# Why does the doping fall as 1/R for one dopant and ignore the growth rate for another?

I am trying to model Mg doping of AlGaAs grown by metal-organic vapour epitaxy at 700 °C, with bis(cyclopentadienyl)magnesium, Cp₂Mg, as the source. If dopant atoms arrive with a flux $J$ and the surface advances at a rate $R$, counting atoms gives me a concentration $N=J/R$. For a dopant that can evaporate again I am told to use

$$N=\frac{J}{R+k_{\rm des}L_s},$$

where $k_{\rm des}$ is a desorption rate and $L_s$ a "surface-to-bulk length". Where does this come from? In particular, what is $L_s$, how can the growth rate drop out when it is growth that buries the atoms, and which activation energy sets the temperature dependence?

---

## Answer

Your count assumes that every arriving atom is buried. Once desorption is allowed, an atom on the surface has two ways out, and the two terms in the denominator are the velocities belonging to them: $R$ for burial and $k_{\rm des}L_s$ for evaporation. The derivation below obtains the formula and $L_s$ from a pair of rate equations, then takes the two limits and shows that the steady state is stable.

### 1. Premises and conventions

1. **Geometry.** A flat crystal grows at a constant velocity $R>0$ and a uniform temperature $T$. The dopant substitutes on one sublattice, which has $N_0$ sites per unit volume. These sites lie in layers of thickness $a$, each with $N_0a$ sites per unit area. An alloy is treated as an average medium in which all sites of a layer are equivalent.

2. **Three regions.** The top layer, called the surface, holds $n_s$ dopant atoms per unit area. The layer just beneath holds $n_1$ per unit area, which is a volume concentration $N=n_1/a$. In all deeper layers the dopant is immobile. $N$ counts dopant atoms, whatever their charge state.

3. **Dilution.** The occupied fractions $\theta=n_s/(N_0a)$ and $N/N_0$ are both much smaller than 1. Dopant atoms do not block one another, interact, form a second phase or change $R$.

4. **Supply.** $J$ is the number of dopant atoms released into the surface layer per unit area and time, after transport through the gas and decomposition of the precursor. It does not depend on $n_s$. Unless stated otherwise, $J$, $R$ and $T$ are varied independently of one another.

5. **Desorption.** Atoms leave the surface layer for good at the rate $k_{\rm des}n_s$ per unit area. This is a net rate, so an atom that leaves and lands again is not counted. The coefficient has the Arrhenius form
$$k_{\rm des}=\nu\,e^{-E_d/k_BT},$$
with constant $\nu$ and $E_d$, where $k_B$ is Boltzmann's constant.

6. **Exchange.** A dopant atom moves from the surface to the layer beneath at a rate $w_\downarrow$, and back at a rate $w_\uparrow$, by changing places with a host atom. Neither rate depends on $R$. The energy of the dopant in the lower layer exceeds its energy in the surface layer by the segregation energy $E_{\rm seg}$, so $E_{\rm seg}>0$ means that it prefers the surface. The vibrational entropy is taken to be the same in both positions.

7. **Burial.** In a time $dt$ a fraction $g\,dt$ of the surface is covered by a new layer, where
$$g=\frac{R}{a},$$
whether or not the covered site holds a dopant atom. Where this happens, the old surface layer becomes the layer beneath, and the old layer beneath joins the immobile crystal.

### 2. The rate equations

The surface layer gains atoms from the supply and from upward jumps. It loses them by desorption, by downward jumps and by being covered. By premise 3 each transfer is proportional to the population from which it starts, so

$$\frac{dn_s}{dt}=J-k_{\rm des}n_s-(w_\downarrow+g)\,n_s+w_\uparrow n_1. \tag{1}$$

The layer beneath gains the atoms that jump down or are covered. It loses those that jump up or pass into the immobile crystal:

$$\frac{dn_1}{dt}=(w_\downarrow+g)\,n_s-(w_\uparrow+g)\,n_1. \tag{2}$$

The flux into the immobile crystal is $gn_1=(R/a)(aN)=RN$. New crystal is made at a volume $R$ per unit area and time, so its concentration is $RN/R=N$. The concentration of the layer beneath the surface is therefore the doping of the finished film.

When (1) and (2) are added, every transfer between the two layers cancels:

$$\frac{d}{dt}(n_s+n_1)=J-k_{\rm des}n_s-RN. \tag{3}$$

This is conservation of dopant atoms. The mobile stock changes by supply minus evaporation minus burial.

### 3. The steady state

Set the time derivatives to zero. Equation (2) gives $(w_\downarrow+g)\,n_s=(w_\uparrow+g)\,aN$, so the surface density is proportional to the bulk concentration:

$$n_s=L_sN,\qquad L_s=a\,\frac{w_\uparrow+g}{w_\downarrow+g}. \tag{4}$$

The coefficient is a number per area divided by a number per volume, hence a length. **$L_s$ is the thickness of doped crystal that contains as many dopant atoms as the surface layer does.**

Equation (3) becomes $J=k_{\rm des}n_s+RN$. Inserting (4) gives $J=(k_{\rm des}L_s+R)\,N$, or

$$\boxed{\,N=\frac{J}{R+k_{\rm des}L_s}\,} \tag{5}$$

No approximation beyond premises 1 to 7 has entered. Since $L_s$ does not contain $J$, the doping is proportional to the supply at every growth rate and temperature for which these premises hold.

Define a desorption velocity $v_d$ and a dimensionless volatility $\Lambda$ by

$$v_d=k_{\rm des}L_s,\qquad \Lambda=\frac{v_d}{R}=\frac{k_{\rm des}n_s}{RN}. \tag{6}$$

The last form shows that $\Lambda$ is the number of atoms evaporating for each atom buried. The fraction of the supply that ends up in the crystal, the incorporation efficiency, is

$$\eta=\frac{RN}{J}=\frac{1}{1+\Lambda}. \tag{7}$$

Your result is thus to be multiplied by this fraction: $N=\eta J/R$.

### 4. What fixes $L_s$

Suppose that supply, desorption and growth are all switched off. The two layers then reach thermal equilibrium, and detailed balance requires $w_\downarrow n_s=w_\uparrow n_1$. They have equal numbers of sites, the dopant is dilute and the vibrational entropies are equal, so the ratio of their populations is a Boltzmann factor. Therefore

$$K\equiv\frac{w_\uparrow}{w_\downarrow}=e^{E_{\rm seg}/k_BT}.$$

Putting $g=0$ in (4) gives the equilibrium length

$$L_{\rm eq}=aK=a\,e^{E_{\rm seg}/k_BT}, \tag{8}$$

which exceeds one layer thickness for a dopant that prefers the surface. To find how growth changes it, put $w_\uparrow=Kw_\downarrow$ in (4) and divide by (8):

$$\frac{L_s}{L_{\rm eq}}=\frac{w_\downarrow+g/K}{w_\downarrow+g}=1-\left(1-\frac1K\right)\frac{g}{w_\downarrow+g}. \tag{9}$$

If both jump rates are much larger than $g$, an atom changes layers many times before it is covered, and (9) gives $L_s\to L_{\rm eq}$. If both are much smaller than $g$, the surface layer is buried as it stands, and (4) gives $L_s\to a$. Between these extremes $L_s$ depends on the growth rate. Differentiating (4) with $dg/dR=1/a$ gives

$$\frac{dL_s}{dR}=\frac{w_\downarrow-w_\uparrow}{(w_\downarrow+g)^2}, \tag{10}$$

which is negative for $E_{\rm seg}>0$.

Equation (5) holds throughout this range, but a statement about its dependence on $R$ needs a statement about $L_s$. From here on I add one premise:

8. **Fast exchange.** Both $w_\downarrow$ and $w_\uparrow$ are much larger than $g$ and $k_{\rm des}$. Then $L_s=L_{\rm eq}$, which is independent of $R$.

### 5. The two limits

Taking the reciprocal of (5) splits it into two terms:

$$\frac1N=\frac1{N_{\rm nv}}+\frac1{N_{\rm v}},\qquad N_{\rm nv}=\frac JR,\qquad N_{\rm v}=\frac{J}{k_{\rm des}L_s}. \tag{11}$$

Both terms are positive, so $N$ lies below both $N_{\rm nv}$ and $N_{\rm v}$. More precisely,

$$N_{\rm nv}=N\,(1+\Lambda),\qquad N_{\rm v}=N\left(1+\frac1\Lambda\right). \tag{12}$$

**Non-volatile limit, $\Lambda\ll1$.** Here

$$N\simeq\frac JR,$$

and by (12) this overestimates $N$ by the fraction $\Lambda$. Nearly every delivered atom is buried. Doubling the growth rate spreads the same number of atoms through twice the volume and halves the doping. Neither $k_{\rm des}$ nor $L_s$ appears, so at fixed $J$ and $R$ the limiting doping is independent of temperature and of segregation.

**Volatile limit, $\Lambda\gg1$.** Here

$$N\simeq\frac{J}{k_{\rm des}L_s},$$

and by (12) this overestimates $N$ by the fraction $1/\Lambda$. The growth rate has dropped out for the following reason. Burial is now a small term in the balance $J=k_{\rm des}n_s+RN$, so supply and evaporation fix the surface density at $n_s\simeq J/k_{\rm des}$. Fast exchange holds the layer beneath at $N=n_s/L_s$, and growth freezes in that concentration. Doubling $R$ doubles the number of atoms buried per second and also doubles the volume made per second, which leaves their ratio unchanged.

This independence uses premise 8. Where exchange is slow enough for (10) to matter, a dopant with $E_{\rm seg}>0$ has an $L_s$ that falls with $R$, and $N_{\rm v}$ then rises with the growth rate.

**Between the limits.** With $v_d$ independent of $R$, differentiating $\ln N=\ln J-\ln(R+v_d)$ gives

$$\left(\frac{\partial\ln N}{\partial\ln R}\right)_{J,T}=-\frac{R}{R+v_d}=-\eta. \tag{13}$$

The slope of a log–log plot of $N$ against $R$ is minus the incorporation efficiency. It runs from $0$ at slow growth to $-1$ at fast growth, and equals $-1/2$ at $R=v_d$. Volatility in this sense belongs to the growth conditions as well as to the dopant, since the same dopant is volatile for $R\ll v_d$ and non-volatile for $R\gg v_d$.

**What is held fixed matters.** The host atoms of the doped sublattice are incorporated with the flux $N_0R$. Suppose that the dopant supply is scaled along with them, so that the flux ratio $y=J/(N_0R)$ stays constant instead of $J$. Then (5) reads

$$\frac{N}{N_0}=y\,\frac{R}{R+v_d}. \tag{14}$$

In the non-volatile limit the dopant fraction in the solid equals $y$ at any growth rate. In the volatile limit it is $yR/v_d$ and grows in proportion to $R$, because $J$ does.

### 6. Temperature dependence

Both factors of $v_d$ depend on temperature. From premise 5 and (8),

$$v_d=\nu a\,e^{-E_*/k_BT},\qquad E_*=E_d-E_{\rm seg}. \tag{15}$$

In the volatile limit this gives

$$N\simeq\frac{J}{\nu a}\,e^{+E_*/k_BT}. \tag{16}$$

The thermally activated process is the loss of dopant. For $E_*>0$ the doping therefore **falls** as the temperature rises.

The activation energy is $E_d-E_{\rm seg}$ rather than $E_d$. Measured from the energy of a dopant atom in the surface layer, the top of the desorption barrier lies at $E_d$ and a site inside the crystal lies at $E_{\rm seg}$. Their difference $E_*$ is the height of that barrier above a site inside the crystal. If the surface level alone is lowered, $k_{\rm des}$ decreases and $L_s$ increases by the same factor, and the steady doping does not change.

For any $\Lambda$, define the apparent activation energy as the slope of $\ln N$ against $1/k_BT$. Equation (15) gives $dv_d/d(1/k_BT)=-E_*v_d$, so

$$E_{\rm app}\equiv\left(\frac{\partial\ln N}{\partial(1/k_BT)}\right)_{J,R}=E_*\,\frac{v_d}{R+v_d}=(1-\eta)\,E_*. \tag{17}$$

Eliminating $\eta$ between (13) and (17) links the two sensitivities:

$$E_{\rm app}=E_*\left[1+\left(\frac{\partial\ln N}{\partial\ln R}\right)_{J,T}\right]. \tag{18}$$

A doping that follows $1/R$ has no temperature dependence at fixed $J$, and a doping that is independent of $R$ shows the full energy $E_*$.

The two regimes meet where $v_d=R$. Solving (15) for the temperature, with $E_*>0$ and $\nu a>R$, gives

$$T_\times=\frac{E_*}{k_B\ln(\nu a/R)}. \tag{19}$$

Above $T_\times$ more than half of the supply evaporates, and below it more than half is buried. Faster growth raises $T_\times$.

### 7. The steady state is reached

Equations (1) and (2) are linear. For constant $J$, the vector $\mathbf u$ of the deviations of $n_s$ and $n_1$ from their steady values obeys $d\mathbf u/dt=-M\mathbf u$, with

$$M=\begin{pmatrix}k_{\rm des}+w_\downarrow+g&-w_\uparrow\\-(w_\downarrow+g)&w_\uparrow+g\end{pmatrix}.$$

Its trace and determinant are

$$\operatorname{tr}M=k_{\rm des}+w_\downarrow+w_\uparrow+2g,\qquad \det M=k_{\rm des}(w_\uparrow+g)+g(w_\downarrow+g).$$

The discriminant of the characteristic equation is

$$(\operatorname{tr}M)^2-4\det M=(k_{\rm des}+w_\downarrow-w_\uparrow)^2+4w_\uparrow(w_\downarrow+g).$$

All three quantities are positive. The eigenvalues are thus real, with a positive sum and a positive product, so both are positive. Every initial deviation decays, and the film approaches (5).

For fast exchange the larger eigenvalue approaches $w_\downarrow+w_\uparrow$ and describes the equilibration of the two layers with each other. After that, $n_s=L_sN$ holds at each instant. The mobile stock is then $n_s+n_1=(L_s+a)N$, and (3) becomes

$$(L_s+a)\,\frac{dN}{dt}=J-(R+k_{\rm des}L_s)\,N. \tag{20}$$

Let the supply be switched at $t=0$ to a new constant value. If $N_i$ is the concentration at that moment and $N_\infty$ is the value of (5) for the new supply, the solution is

$$N(t)=N_\infty+(N_i-N_\infty)\,e^{-t/\tau},\qquad \tau=\frac{L_s+a}{R+k_{\rm des}L_s}. \tag{21}$$

The crystal grows by a thickness $Rt$ in this time, so the depth profile records the change as an exponential with the decay length

$$\lambda=R\tau=\eta\,(L_s+a). \tag{22}$$

Equation (5) thus describes material grown several lengths $\lambda$ beyond the last change of supply. The steady doping contains $k_{\rm des}$ and $L_s$ through their product, whereas the profile separates them: $L_s=\lambda/\eta-a$, and then $k_{\rm des}=v_d/L_s$.

### 8. Numerical illustration: Mg from Cp₂Mg in AlGaAs

Take a temperature of 700 °C, that is 973.15 K, and a growth rate of 0.5 nm/s. The model places Mg on the group-III sublattice, and $J$ is the flux of Mg atoms that the decomposing Cp₂Mg delivers to the surface. The parameters in the following table are assumed round values, so the results are those of the model and are not measured properties of Mg in AlGaAs.

| Assumed parameter | Value |
|---|---|
| Mg supply $J$ | 5 × 10¹¹ cm⁻² s⁻¹ |
| Layer thickness $a$ | 0.3 nm |
| Group-III site density $N_0$ | 2 × 10²² cm⁻³ |
| Desorption prefactor $\nu$ | 10¹³ s⁻¹ |
| Desorption energy $E_d$ | 2.5 eV |
| Segregation energy $E_{\rm seg}$ | 0.25 eV |
| Downward jump rate $w_\downarrow$ | 1000 s⁻¹ |

**The doping.** The thermal energy $k_BT$ is 83.9 meV. Premise 5 gives a desorption rate $k_{\rm des}$ of 1.13 s⁻¹. The segregation factor $K$ is 19.7, so by (8) the length $L_s$ is 5.91 nm. Their product, the desorption velocity $v_d$, is 6.68 nm/s.

The volatility $\Lambda$ is then 13.4, which puts the model on the volatile side, and 6.96 % of the delivered Mg is incorporated. Equation (5) gives a doping of

**6.96 × 10¹⁷ cm⁻³.**

The volatile limit $N_{\rm v}$ is 7.49 × 10¹⁷ cm⁻³, too high by 7.5 %. The count $J/R$ gives 1.00 × 10¹⁹ cm⁻³, too high by a factor of 14.4.

**The premises.** The surface coverage $\theta$ is 6.9 × 10⁻⁴ and the bulk fraction $N/N_0$ is 3.5 × 10⁻⁵, so the dopant is dilute. The covering rate $g$ is 1.67 s⁻¹, and both it and $k_{\rm des}$ are less than a hundredth of $w_\downarrow$. By (9), $L_s$ differs from $L_{\rm eq}$ by 0.16 %. The relaxation time (21) is 0.87 s and the decay length (22) is 0.43 nm, so the steady value applies after a few nanometres of growth.

**The growth rate.** With $J$ and $T$ fixed, equations (6), (7) and (5) give the following values. The last column is the doping that the same supply would give without desorption.

| $R$ (nm/s) | $\Lambda$ | $\eta$ (%) | $N$ (cm⁻³) | $J/R$ (cm⁻³) |
|---|---|---|---|---|
| 0.25 | 26.7 | 3.61 | 7.22 × 10¹⁷ | 2.00 × 10¹⁹ |
| 0.5 | 13.4 | 6.96 | 6.96 × 10¹⁷ | 1.00 × 10¹⁹ |
| 1 | 6.68 | 13.0 | 6.51 × 10¹⁷ | 5.00 × 10¹⁸ |
| 2 | 3.34 | 23.0 | 5.76 × 10¹⁷ | 2.50 × 10¹⁸ |

Across this eightfold range of growth rate the doping without desorption falls by a factor of 8, whereas the doping with desorption falls by a factor of 1.25.

The growth rate $R$ runs over a wider range in the figure, which shows the doping (5) and its two limits at 700 °C and fixed $J$, with $L_s$ held at its fast-exchange value $L_{\rm eq}$. The doping levels off at $J/v_d$ for slow growth and approaches $J/R$ for fast growth. The two limits cross at $R=v_d$, here 6.68 nm/s, where $N$ is half of either; all the rates in the table lie on the volatile side of this point.

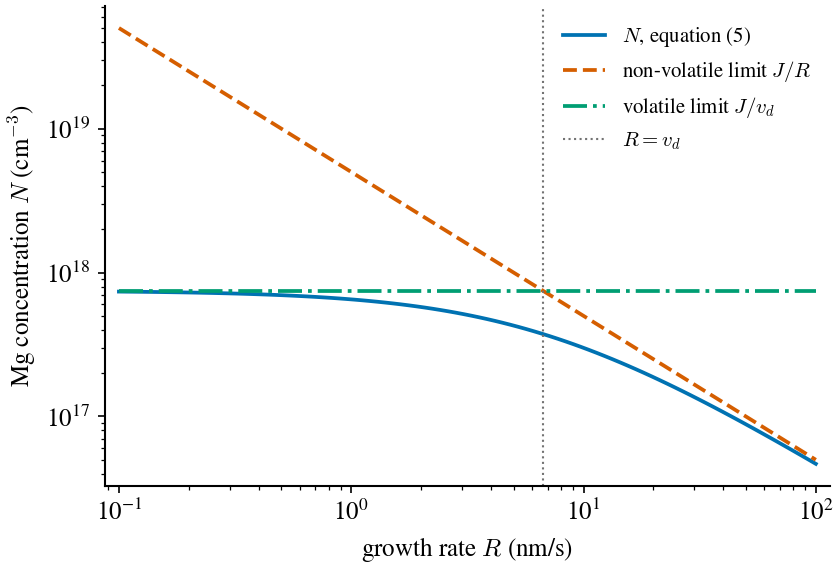

**The temperature.** Return to 0.5 nm/s and keep $J$ fixed, with fast exchange assumed at each temperature. The energy $E_*$ is 2.25 eV, and (17) gives an apparent activation energy of 2.09 eV. By (19) the model crosses over to non-volatile behaviour on cooling through 614 °C. At 700 °C, doubling the growth rate lowers the Mg concentration by 6.5 %, while raising the temperature by 20 K lowers it by 40 %.